\section*{Two phonon fluxes, Fourier's law and contact jumps}

I want the steady heat flow through a conductor of length $L$ between two contacts, with $L$ free to be short or long against the scattering length. I write two flux equations, solve them, and show that they are equivalent to Fourier's law with a temperature jump at each contact. Then I express the scattering length through the phonon mean free path in one, two and three dimensions.

\subsection*{Premises and conventions}

The axis $x$ runs from the left contact at $x=0$, held at $T_L$, to the right contact at $x=L$, held at $T_R$. I write $\Delta T=T_L-T_R$ and count heat flow towards $+x$ as positive.

The heat capacity $C$ is taken per unit length, area or volume for dimension $d=1,2,3$. In one dimension the flux is therefore a power, and the conductivity carries the unit W\,m/K. My premises are these.

\begin{enumerate}
\item All phonons have one speed $v$, and $C$ is constant over the temperatures that occur. I count energy from equilibrium at a reference temperature $T_0$, so the excess energy density $e$ defines the local temperature by $e=C(T-T_0)$.
\item Let $\mu=v_x/v$, and let $\langle\cdot\rangle$ be the average over all directions, equally weighted. The mean forward velocity of an isotropic forward half is
\begin{equation}
v^+=v\langle|\mu|\rangle .
\label{vplus}
\end{equation}
\item $F^+$ and $F^-$ are the magnitudes of the excess energy fluxes carried towards $+x$ and $-x$. Their energy densities are $F^+/v^+$ and $F^-/v^+$.
\item On a path $dx$ the fraction $dx/\lambda$ of either flux is turned into the other. The backscattering length $\lambda$ is constant, and scattering conserves energy.
\item Each contact absorbs everything that reaches it and emits isotropically at its own temperature.
\end{enumerate}

The equilibrium background at $T_0$ has equal fluxes in the two directions. It cancels from the net flow and from the exchange by scattering, so I may work with the excess alone.

Half of an isotropic energy density $C(T_L-T_0)$ moves forward, with mean velocity $v^+$. The last premise therefore gives
\begin{equation}
F^+(0)=\tfrac12 Cv^+(T_L-T_0),\qquad
F^-(L)=\tfrac12 Cv^+(T_R-T_0).
\label{contacts}
\end{equation}

\subsection*{The flux equations and the transmission}

I balance a slice from $x$ to $x+dx$. The forward flux enters at $x$, loses $F^+dx/\lambda$ and gains $F^-dx/\lambda$. The backward flux enters at $x+dx$ and leaves at $x$, with the opposite exchange. To first order in $dx$,
\begin{align}
F^+(x+dx)&=F^+(x)-\frac{dx}{\lambda}\,(F^+-F^-),\\
F^-(x)&=F^-(x+dx)+\frac{dx}{\lambda}\,(F^+-F^-).
\end{align}
Dividing by $dx$ gives the same right-hand side for both fluxes:
\begin{equation}
\frac{dF^+}{dx}=-\frac{F^+-F^-}{\lambda},\qquad
\frac{dF^-}{dx}=-\frac{F^+-F^-}{\lambda}.
\label{ms}
\end{equation}
Their difference shows that the net flux
\begin{equation}
J=F^+-F^-
\label{net}
\end{equation}
does not depend on $x$. Each equation in \eqref{ms} then has a constant right-hand side, $-J/\lambda$, and both fluxes are linear in $x$. In particular,
\begin{equation}
F^-(0)=F^-(L)+\frac{JL}{\lambda}.
\end{equation}
I insert this into $J=F^+(0)-F^-(0)$ and collect the terms in $J$:
\begin{equation}
J\left(1+\frac{L}{\lambda}\right)=F^+(0)-F^-(L).
\end{equation}
Hence
\begin{equation}
J=\mathcal T\,[F^+(0)-F^-(L)],\qquad
\mathcal T=\frac{\lambda}{\lambda+L}.
\label{trans}
\end{equation}
To see that $\mathcal T$ is the transmission, I set $F^-(L)=0$. Then $F^+(L)=J=\mathcal T F^+(0)$, so $\mathcal T$ is the fraction of the injected flux that leaves at the far end. The fraction $\mathcal R=1-\mathcal T=L/(\lambda+L)$ returns.

As a consistency check I join two pieces of lengths $L_1$ and $L_2$. Energy crosses the first piece, may be reflected back and forth between the two any number of times, and crosses the second. The sum over the number of round trips is geometric:
\begin{equation}
\mathcal T_{12}=\mathcal T_1\mathcal T_2\sum_{n=0}^{\infty}(\mathcal R_1\mathcal R_2)^n
=\frac{\mathcal T_1\mathcal T_2}{1-\mathcal R_1\mathcal R_2}
=\frac{\lambda}{\lambda+L_1+L_2}.
\label{join}
\end{equation}
The last step uses $(\lambda+L_1)(\lambda+L_2)-L_1L_2=\lambda(\lambda+L_1+L_2)$. The joined piece has the transmission that \eqref{trans} assigns to its total length.

\subsection*{From the fluxes to Fourier's law}

The local energy density is the sum of the two stream densities, so
\begin{equation}
C(T-T_0)=\frac{F^++F^-}{v^+}.
\label{temp}
\end{equation}
I differentiate and use \eqref{ms} for both terms:
\begin{equation}
C\frac{dT}{dx}=-\frac{2J}{\lambda v^+}.
\end{equation}
Solved for $J$, this is Fourier's law:
\begin{equation}
J=-k\frac{dT}{dx},\qquad k=\frac{Cv^+\lambda}{2}.
\label{fourier}
\end{equation}
No condition on $L/\lambda$ entered. The length of the conductor acts through the boundary conditions, which I now derive.

From \eqref{net} and \eqref{temp} I can write each flux in terms of $T$ and $J$:
\begin{equation}
F^\pm=\tfrac12\left[Cv^+(T-T_0)\pm J\right].
\label{invert}
\end{equation}
At $x=0$ the upper sign must reproduce the injected flux in \eqref{contacts}. At $x=L$ the lower sign must do so. The terms in $T_0$ cancel, leaving
\begin{equation}
T_L-T(0)=\frac{J}{Cv^+},\qquad
T(L)-T_R=\frac{J}{Cv^+}.
\label{jumps}
\end{equation}
Here $T(0)$ and $T(L)$ are the temperatures just inside the conductor. For $J\neq0$ they differ from the contact temperatures. The forward stream at $x=0$ carries the left contact's temperature, while the backward stream there comes from inside the conductor, and $T(0)$ reflects both.

\subsection*{The converse}

For equivalence I also need the reverse direction. Suppose $T(x)$ and a constant $J$ satisfy \eqref{fourier} and \eqref{jumps}. I define $F^\pm$ by \eqref{invert}. Their difference is $J$, and since $J$ is constant,
\begin{equation}
\frac{dF^\pm}{dx}=\frac{Cv^+}{2}\frac{dT}{dx}
=-\frac{Cv^+}{2}\,\frac{J}{k}
=-\frac{J}{\lambda}
=-\frac{F^+-F^-}{\lambda}.
\end{equation}
These are the flux equations \eqref{ms}. Inserting \eqref{jumps} into \eqref{invert} at the two ends returns the contact conditions \eqref{contacts}. Thus every solution of one problem gives a solution of the other. Under the stated premises the two descriptions are equivalent for any $L/\lambda$.

\subsection*{The jump and the heat flow}

With $J$ constant, \eqref{fourier} makes $T$ linear inside, with a total drop $JL/k$. Adding the two jumps, I get
\begin{equation}
\Delta T=\frac{2J}{Cv^+}+\frac{JL}{k}
=\frac{2J}{Cv^+}\left(1+\frac{L}{\lambda}\right).
\label{sum}
\end{equation}
Therefore
\begin{equation}
J=\frac{Cv^+}{2}\,\frac{\lambda}{\lambda+L}\,\Delta T .
\label{flow}
\end{equation}
This agrees with \eqref{trans} when \eqref{contacts} is inserted there. Each jump is
\begin{equation}
\delta T=\frac{J}{Cv^+}=\frac{\Delta T}{2(1+L/\lambda)},
\label{delta}
\end{equation}
and the temperature inside is
\begin{equation}
T(x)=T_L-\delta T-(\Delta T-2\delta T)\frac{x}{L}.
\label{profile}
\end{equation}
Equation \eqref{delta} also gives $2\delta T/\Delta T=\mathcal T$: the two jumps together take up the fraction $\mathcal T$ of the applied difference.

Two limits follow. For $L/\lambda\to0$, each jump tends to $\Delta T/2$ and $J$ tends to the ballistic value $Cv^+\Delta T/2$. For $L/\lambda\to\infty$, the ratio $\delta T/\Delta T$ tends to zero and $JL/\Delta T$ tends to $k$.

\subsection*{Backscattering length and mean free path}

So far $\lambda$ is a parameter. To connect it with the mean free path $\Lambda=v\tau$, I take a transport equation with one relaxation time $\tau$ and isotropic, energy-conserving scattering. Let $g(x,\mu)$ be the directional excess energy density, normalised so that $e=\langle g\rangle$. In the steady state
\begin{equation}
\Lambda\mu\,\frac{\partial g}{\partial x}=-(g-e).
\label{bte}
\end{equation}

In one dimension $\mu=\pm1$, with weight $\tfrac12$ each. The fluxes are $F^\pm=vg_\pm/2$, and $e=(g_++g_-)/2$. For $\mu=+1$ equation \eqref{bte} reads
\begin{equation}
\Lambda\frac{dg_+}{dx}=-\frac{g_+-g_-}{2}.
\end{equation}
For $\mu=-1$ the signs on both sides change together, so $dg_-/dx$ has the same right-hand side. Multiplying by $v/(2\Lambda)$ gives \eqref{ms} with $\lambda=2\Lambda$. The factor 2 arises because isotropic scattering in one dimension leaves half of the scattered energy moving in its original direction.

For general $d$ I try a density $e$ that is linear in $x$, with slope $e'$, and
\begin{equation}
g=e-\Lambda\mu e'.
\label{lin}
\end{equation}
Since $\langle\mu\rangle=0$, the average of $g$ is $e$. Since $e''=0$, both sides of \eqref{bte} equal $\Lambda\mu e'$. So \eqref{lin} solves the transport equation. I integrate $v|\mu|g$ over the forward and the backward half separately. By symmetry each half contributes half of $\langle|\mu|\rangle$ and half of $\langle\mu^2\rangle$:
\begin{equation}
F^\pm=\frac v2\left[\langle|\mu|\rangle e\mp\Lambda\langle\mu^2\rangle e'\right].
\label{half}
\end{equation}
The sum is $v^+e$, as \eqref{temp} requires. The difference is $J=-v\Lambda\langle\mu^2\rangle e'$. The derivative of either flux is
\begin{equation}
\frac{dF^\pm}{dx}=\frac v2\langle|\mu|\rangle e'
=-\frac{\langle|\mu|\rangle}{2\Lambda\langle\mu^2\rangle}\,J .
\end{equation}
Comparison with \eqref{ms} yields
\begin{equation}
\lambda=2\Lambda\,\frac{\langle\mu^2\rangle}{\langle|\mu|\rangle}.
\label{lambda}
\end{equation}

The averages remain. In two dimensions $\mu=\cos\theta$ with $\theta$ uniform on the circle. In three dimensions $\mu$ is uniform on $[-1,1]$, because the solid angle element is proportional to $d\mu$. With \eqref{vplus}, \eqref{lambda} and \eqref{fourier} I find
\begin{equation}
\begin{array}{c|ccccc}
d & \langle|\mu|\rangle & \langle\mu^2\rangle & v^+ & \lambda & k\\ \hline
1 & 1 & 1 & v & 2\Lambda & Cv\Lambda\\
2 & 2/\pi & 1/2 & 2v/\pi & \pi\Lambda/2 & Cv\Lambda/2\\
3 & 1/2 & 1/3 & v/2 & 4\Lambda/3 & Cv\Lambda/3
\end{array}
\label{table}
\end{equation}

The status of the flux equations depends on $d$. For $d=1$ they follow from \eqref{bte} at every $x$, contacts included. For $d=2,3$ and $e'\neq0$, the forward part of \eqref{lin} varies with $\mu$, whereas a contact injects a density independent of $\mu$. The linear solution therefore fails to meet the contact condition direction by direction. In these dimensions the use of \eqref{ms} with constant $\lambda$ up to the contacts remains a premise.

\subsection*{Illustration: a nanotube channel}

I take a model single-wall carbon nanotube of length 1000 nm between contacts at 305 K and 295 K. I treat it as one-dimensional, with phonons moving along the axis at $\pm v$. The assumed parameters are a speed of 4000 m/s, a mean free path of 400 nm and a heat capacity per unit length of 2 × 10⁻¹² J/(m\,K). The results belong to this model.

The first row of \eqref{table} gives $v^+=v$ and a backscattering length of 800 nm. From \eqref{trans} the transmission is 0.444. The conductivity from \eqref{fourier} is 3.20 × 10⁻¹⁵ W\,m/K, per tube and without any choice of cross-section.

Equation \eqref{flow} gives a heat flow of 1.78 × 10⁻⁸ W. Each contact jump, from \eqref{delta}, is 2.22 K, so the tube temperature runs from 302.8 K just inside the hot end to 297.2 K just inside the cold end.

If I kept the same $k$ but set the jumps to zero, I would get $k\Delta T/L$, which is 3.20 × 10⁻⁸ W. This exceeds the flow with jumps by the factor $1+\lambda/L$, here 1.80. Fourier's law with the jumps of \eqref{jumps} gives the two-flux result for this tube; without them it overstates the heat flow by that factor.

Fourier's law with the contact jumps is compared with the same law without them in the figure, which shows the heat flow against the tube length for contacts at 305 K and 295 K, with $v$, $\Lambda$ and $C$ fixed at the values assumed above. The two curves merge for long tubes, but for short ones the flow with jumps levels off at the ballistic value of 4.00 × 10⁻⁸ W, while the flow without them keeps growing as $1/L$. At $L=\lambda$, here 800 nm, the curve without jumps crosses the ballistic value, and the flow with jumps is half of it.

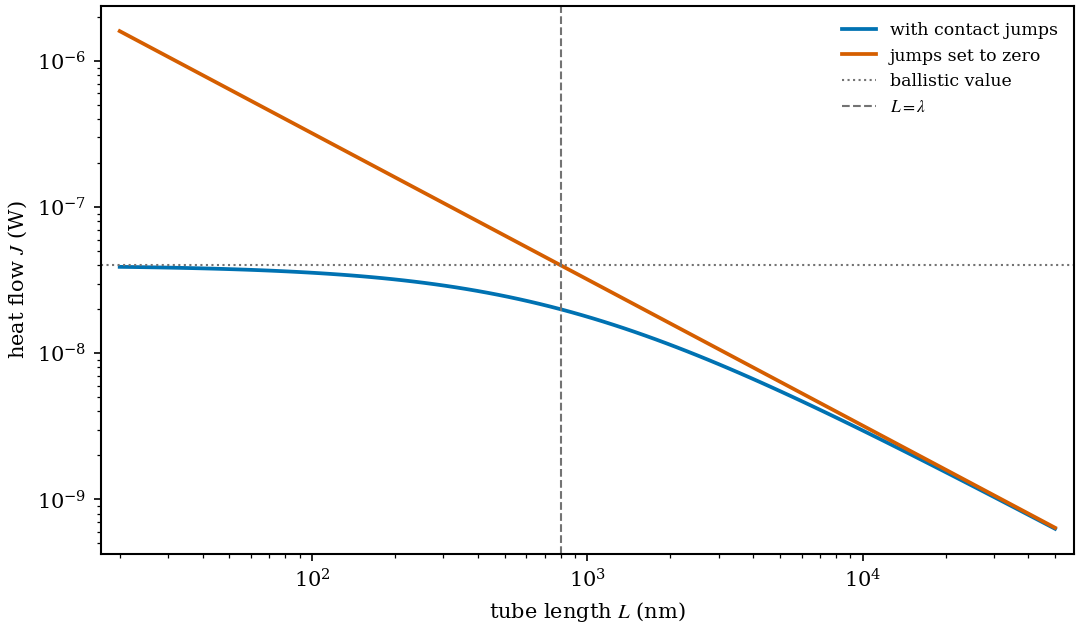

